## Fracture probability from lognormal toughness and package load

### Premises and result

Consider a population of packages, each containing one crack on the interface between the underfill and a silicon die. The interface has a toughness $R$, the energy per unit area needed to advance the crack. The package carries a load of amplitude $q>0$. The materials are linear elastic and the crack faces are free of traction, so the stresses are proportional to $q$ and the energy release rate is quadratic in it:

$$G=c\,q^2 . \tag{1}$$

We adopt four premises.

1. Each package has one value of $R$ and one value of $q$, and it fails if $G\ge R$.
2. The coefficient $c>0$, which contains the geometry and the elastic constants, is the same in all packages.
3. Both $R$ and $q$ are lognormal. Their medians are $R_{\rm med}$ and $q_{\rm med}$, and their natural logarithms have standard deviations $s_R>0$ and $s_q>0$.
4. $R$ and $q$ are statistically independent.

The standard normal density and distribution function are

$$\varphi(y)=\frac{e^{-y^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(y)\,dy ,$$

and angle brackets denote an average over the population. Premises 3 and 4 say that

$$u=\frac{\ln(R/R_{\rm med})}{s_R},\qquad v=\frac{\ln(q/q_{\rm med})}{s_q} \tag{2}$$

are independent variables, each with density $\varphi$. Equation (1) becomes $G=c\,q_{\rm med}^2\,e^{2s_qv}$. This increases with $v$, whose median is zero, so the median of $G$ is $G_{\rm med}=c\,q_{\rm med}^2$.

Define the logarithmic margin $M$ of a package, and the constants $m$ and $s$, by

$$M=\ln\frac{R}{G}=m+s_Ru-2s_qv,\qquad m=\ln\frac{R_{\rm med}}{G_{\rm med}},\qquad s=\sqrt{s_R^2+4s_q^2}. \tag{3}$$

Failure is the event $M\le0$. We shall show that its probability is

$$\boxed{P_f=\Phi\!\left(-\frac{\ln(R_{\rm med}/G_{\rm med})}{\sqrt{s_R^2+4s_q^2}}\right)=\Phi(-\beta)} \tag{4}$$

where $\beta=m/s$ is called the reliability index.

### First derivation: rotation of the failure region

Each package is a point in the $(u,v)$ plane. By independence the joint density is the product of the two separate densities, and the failure probability is its integral over the region $M\le0$:

$$P_f=\iint_{m+s_Ru-2s_qv\,\le\,0}\frac{1}{2\pi}\,e^{-(u^2+v^2)/2}\,du\,dv . \tag{5}$$

The region is a half-plane, and the density is unchanged by rotations about the origin. We therefore choose axes normal and parallel to the boundary. Put

$$a=\frac{s_R}{s},\qquad b=\frac{2s_q}{s},\qquad a^2+b^2=1,$$

and introduce the coordinates

$$w=-au+bv,\qquad t=-bu-av .$$

The determinant of this transformation is $a^2+b^2=1$, and its inverse is

$$u=-aw-bt,\qquad v=bw-at .$$

Squaring and adding cancels the cross terms, so that $u^2+v^2=w^2+t^2$, and the area element is $du\,dv=dw\,dt$. The margin becomes

$$M=m+s\,(au-bv)=m-sw . \tag{6}$$

It does not contain $t$, and the failure condition reads $w\ge m/s=\beta$. The double integral (5) now separates:

$$P_f=\int_{\beta}^{\infty}\varphi(w)\,dw\int_{-\infty}^{\infty}\varphi(t)\,dt=1-\Phi(\beta)=\Phi(-\beta).$$

The last equality follows from the evenness of $\varphi$. This proves Eq. (4) for either sign of $m$.

The construction also gives $\beta$ a geometric meaning. For $m>0$ the origin lies outside the failure region, and $\beta$ is its distance from the boundary. The nearest boundary point, $w=\beta$ and $t=0$, has the highest density in the $(u,v)$ plane of all failing points and is called the design point. Its coordinates are $u^*=-a\beta$ and $v^*=b\beta$, or, by Eq. (2),

$$R^*=R_{\rm med}\exp\!\left(-\frac{m\,s_R^2}{s^2}\right),\qquad q^*=q_{\rm med}\exp\!\left(\frac{2m\,s_q^2}{s^2}\right). \tag{7}$$

These values satisfy $c\,q^{*2}=R^*$. At the design point a fraction $a^2$ of the median margin $m$ has been used up by low toughness, and the remaining fraction $b^2$ by high load.

### Second derivation: inversion of the characteristic function

The second method works with the averages of imaginary powers of the ratio $R/G$. For real $k$, define the characteristic function of the margin,

$$\psi(k)=\left\langle e^{ikM}\right\rangle=\left\langle (R/G)^{ik}\right\rangle .$$

**Factorisation.** By Eq. (1), the ratio is a product of a constant, a function of $R$ and a function of $q$. The average of a product of independent variables is the product of their averages, so

$$\psi(k)=e^{ikm}\left\langle\left(\frac{R}{R_{\rm med}}\right)^{ik}\right\rangle\left\langle\left(\frac{q}{q_{\rm med}}\right)^{-2ik}\right\rangle . \tag{8}$$

**The two factors.** By Eq. (2), each average in Eq. (8) is a value of the function

$$\chi(\kappa)=\int_{-\infty}^{\infty}e^{i\kappa y}\varphi(y)\,dy ,$$

the first at $\kappa=ks_R$ and the second at $\kappa=-2ks_q$. Differentiate under the integral, use $y\varphi=-\varphi'$, and integrate by parts:

$$\chi'(\kappa)=-i\int_{-\infty}^{\infty}e^{i\kappa y}\varphi'(y)\,dy=-\kappa\,\chi(\kappa).$$

With $\chi(0)=1$ the solution is $\chi(\kappa)=e^{-\kappa^2/2}$. Hence

$$\psi(k)=e^{ikm}\,e^{-k^2s_R^2/2}\,e^{-2k^2s_q^2}=e^{ikm-k^2s^2/2}. \tag{9}$$

The factor 4 in $s^2$ is thus the square of the exponent in Eq. (1).

**From the transform to the probability.** For a given $q$, the equality $M=0$ selects a single value of $R$. Since $R$ has a density and is independent of $q$, this event has probability zero. It follows that $\langle\operatorname{sgn}M\rangle=(1-P_f)-P_f=1-2P_f$. The sign function is given by Dirichlet's integral,

$$\operatorname{sgn}M=\frac{2}{\pi}\lim_{K\to\infty}\int_0^K\frac{\sin kM}{k}\,dk .$$

For finite $K$ the average may be taken inside the integral, because the integrand is bounded by $|M|$, which has a finite mean. The integral itself is the sine integral $\operatorname{Si}(KM)$. This function is continuous and has finite limits at $\pm\infty$, so it is bounded by a constant independent of $K$ and $M$. The dominated convergence theorem then allows the average and the limit to be exchanged. With $\langle\sin kM\rangle=\operatorname{Im}\psi(k)$ we obtain

$$P_f=\frac12-\frac1\pi\int_0^\infty\frac{\operatorname{Im}\psi(k)}{k}\,dk . \tag{10}$$

**Evaluation.** Inserting Eq. (9) gives

$$P_f=\frac12-\frac1\pi\int_0^\infty e^{-k^2s^2/2}\,\frac{\sin km}{k}\,dk . \tag{11}$$

Regard this as a function of $m$ at fixed $s$. The $m$ derivative of the integrand is bounded by the integrable function $e^{-k^2s^2/2}$, so we may differentiate under the integral. The substitution $y=ks$ turns the result into half of the integral that defines $\chi$:

$$\frac{\partial P_f}{\partial m}=-\frac1\pi\int_0^\infty e^{-k^2s^2/2}\cos km\,dk=-\frac{1}{\pi}\,\frac{\sqrt{2\pi}}{2s}\,\chi\!\left(\frac ms\right)=-\frac1s\,\varphi\!\left(\frac ms\right).$$

At $m=0$ the integral in Eq. (11) vanishes and $P_f=1/2$. Integrating from there,

$$P_f=\frac12-\int_0^{m/s}\varphi(y)\,dy=\Phi\!\left(-\frac ms\right),$$

which is again Eq. (4).

### What each route assumes

Both routes start from the failure criterion and the load law (1). They use the statistical premises at different steps, and so they extend in different directions.

**The rotation** needs a joint density with rotational symmetry and a straight failure boundary. Premises 3 and 4 together supply the symmetry. The boundary is straight because $\ln G$ is linear in $\ln q$. A curved boundary would leave $t$ in the failure condition, and the limits of the double integral would no longer be constants.

Independence can be relaxed in this route, provided that $u$ and $v$ are jointly normal. If their correlation coefficient is $\rho$, with $|\rho|<1$, write $v=\rho u+\sqrt{1-\rho^2}\,v'$, where $v'$ is standard normal and independent of $u$. Then

$$M=m+(s_R-2\rho s_q)\,u-2s_q\sqrt{1-\rho^2}\;v' .$$

The failure region is a half-plane in the $(u,v')$ plane. The same rotation applies, with $s^2$ replaced by the sum of the squares of the two coefficients:

$$P_f=\Phi\!\left(-\frac{m}{s_\rho}\right),\qquad s_\rho^2=s_R^2+4s_q^2-4\rho\,s_Rs_q . \tag{12}$$

For $m>0$ a negative correlation, which pairs weak interfaces with high loads, raises the failure probability.

**The transform** uses the premises one at a time. Independence and the power law give the product (8). Lognormality gives the Gaussian factors in Eq. (9). The inversion formula (10) needs neither: as derived, it holds for any margin with finite $\langle|M|\rangle$ and zero probability at $M=0$. Equations (8) and (10) therefore also give $P_f$ for other independent distributions of toughness and load that meet these conditions.

A further positive quantity that multiplies $R/G$, and is independent of $R$ and $q$, adds a further factor to Eq. (8). If $c$ is lognormal with logarithmic standard deviation $s_c$, and is independent of $R$ and $q$, the factor is $\chi(-ks_c)$. Equation (4) then holds with $s_c^2$ added under the root and with $G_{\rm med}=c_{\rm med}\,q_{\rm med}^2$.

**Zero correlation cannot replace independence in either route.** Let $v=\eta u$, where $\eta=\pm1$ with equal probabilities, independently of $u$. Then $v$ is standard normal, so $R$ and $q$ are still lognormal, and $\langle uv\rangle=0$. The joint distribution, however, lies on the two diagonals of the plane and lacks rotational symmetry, and the factorisation (8) fails. The margin is $M=m+(s_R-2\eta s_q)u$. Averaging over the two signs gives, for $s_R\ne2s_q$,

$$P_f=\frac12\,\Phi\!\left(-\frac{m}{s_R+2s_q}\right)+\frac12\,\Phi\!\left(-\frac{m}{|s_R-2s_q|}\right), \tag{13}$$

in place of Eq. (4).

### Application to an underfill layer on a die

As a model, take an isotropic elastic underfill layer of thickness $h$, Young's modulus $E$ and Poisson's ratio $\nu$. One face is bonded to a die that is treated as rigid apart from its thermal expansion, and the other face is free. The load $q$ is the cooling below the stress-free temperature. With constant expansion coefficients $\alpha_u$ and $\alpha_{\rm Si}$, and $\Delta\alpha=\alpha_u-\alpha_{\rm Si}$, the bonded layer carries the equal biaxial stress

$$\sigma=\frac{E\,\Delta\alpha\,q}{1-\nu}$$

and stores the energy $(1-\nu)\sigma^2/E$ per unit volume.

Let a delamination run in from a free edge, with a straight front and a length large compared with $h$. We take it to advance in a steady state, with the strain parallel to the front held fixed. Far behind the front the in-plane stress normal to the front is zero. The stress parallel to the front is then $(1-\nu)\sigma$, and the energy density is $(1-\nu)^2\sigma^2/(2E)$. Advancing the crack by unit area converts a volume $h$ from the bonded state to the released state, and no external work is done. Therefore

$$G=\frac{(1-\nu^2)\,\sigma^2h}{2E},\qquad c=\frac{(1+\nu)\,E\,h\,\Delta\alpha^2}{2(1-\nu)} . \tag{14}$$

For silicon we use the compiled value $\alpha_{\rm Si}$ = 2.6 ppm/K (Kaye and Laby, at 293 K), which the model holds constant over the cooling range. The remaining parameters are assumed, so the results below belong to the model:

- Layer: $E$ = 8 GPa, $\nu$ = 0.3, $\alpha_u$ = 30 ppm/K and $h$ = 50 µm.
- Load: $q_{\rm med}$ = 150 K and $s_q$ = 0.15.
- Interface, at the mode mixity of this crack: $R_{\rm med}$ = 25 J/m² and $s_R$ = 0.25.

At the median load the stress is 47.0 MPa and $G_{\rm med}$ = 6.27 J/m². Then $m$ = 1.38, $s$ = 0.391 and $\beta$ = 3.54, and Eq. (4) gives $P_f$ = 2.00 × 10⁻⁴.

The design point (7) is a cooling of 226 K acting on an interface of toughness 14.2 J/m². The load contributes the fraction $b^2$ = 0.590 of the variance $s^2$. This is more than half, although $s_q$ is smaller than $s_R$.

For $m>0$ the derivative $\partial P_f/\partial s=(m/s^2)\,\varphi(m/s)$ is positive, so wider scatter at fixed medians raises the failure probability. The table shows this for four assumed values of $s_q$, with the other parameters unchanged.

| $s_q$ | $s$ | $\beta$ | $P_f$ |
|---|---|---|---|
| 0.05 | 0.269 | 5.13 | 1.42 × 10⁻⁷ |
| 0.10 | 0.320 | 4.32 | 7.87 × 10⁻⁶ |
| 0.15 | 0.391 | 3.54 | 2.00 × 10⁻⁴ |
| 0.20 | 0.472 | 2.93 | 0.00169 |

The dependence between toughness and load matters even when their separate distributions are fixed. With $s_q$ = 0.15 and an assumed correlation $\rho$ = −0.5, Eq. (12) gives $P_f$ = 0.00188, which is 9.4 times the independent value. The uncorrelated but dependent population of Eq. (13) gives $P_f$ = 0.00299, or 15 times the independent value.

Finally, Eq. (4) can be inverted into a design condition. For a permitted failure probability $P_t$, define $\beta_t$ by $\Phi(-\beta_t)=P_t$. Since $\Phi$ is increasing, $P_f\le P_t$ is equivalent to

$$\frac{R_{\rm med}}{G_{\rm med}}\ge\exp\!\left(\beta_t\sqrt{s_R^2+4s_q^2}\right). \tag{15}$$

For $P_t$ = 1.0 × 10⁻⁶ the index is $\beta_t$ = 4.75, and the model with independent toughness and load needs a ratio of medians of at least 6.40, compared with its present 3.98. By Eq. (14), $G_{\rm med}$ is proportional to $h$. With the distributions of toughness and load unchanged, the condition is met for a layer thickness of at most $h\,e^{\,m-\beta_ts}$ = 31.1 µm.

The layer thickness $h$ is varied in the figure, which shows $P_f$ for the three populations at fixed medians of toughness and load, with $s_R$ = 0.25, $s_q$ = 0.15 and, in Eq. (12), $\rho$ = −0.5. The curve for independent toughness and load reaches $P_t$ at 31.1 µm, and the two dependent populations lie above it by factors that grow as the layer gets thinner. At that thickness Eq. (12) still gives $P_f$ = 5.0 × 10⁻⁵ and Eq. (13) gives 1.8 × 10⁻⁴, so the thickness limit rests on the premise of independence.

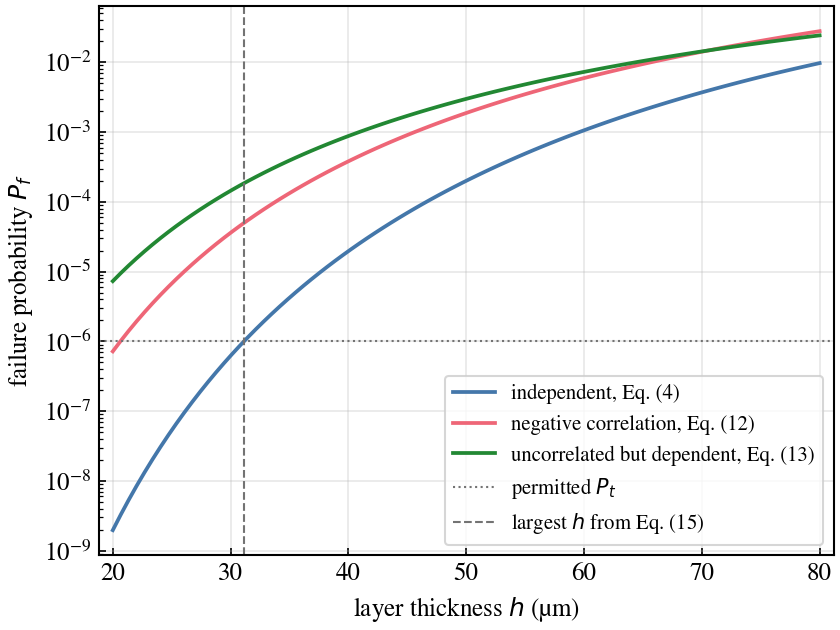

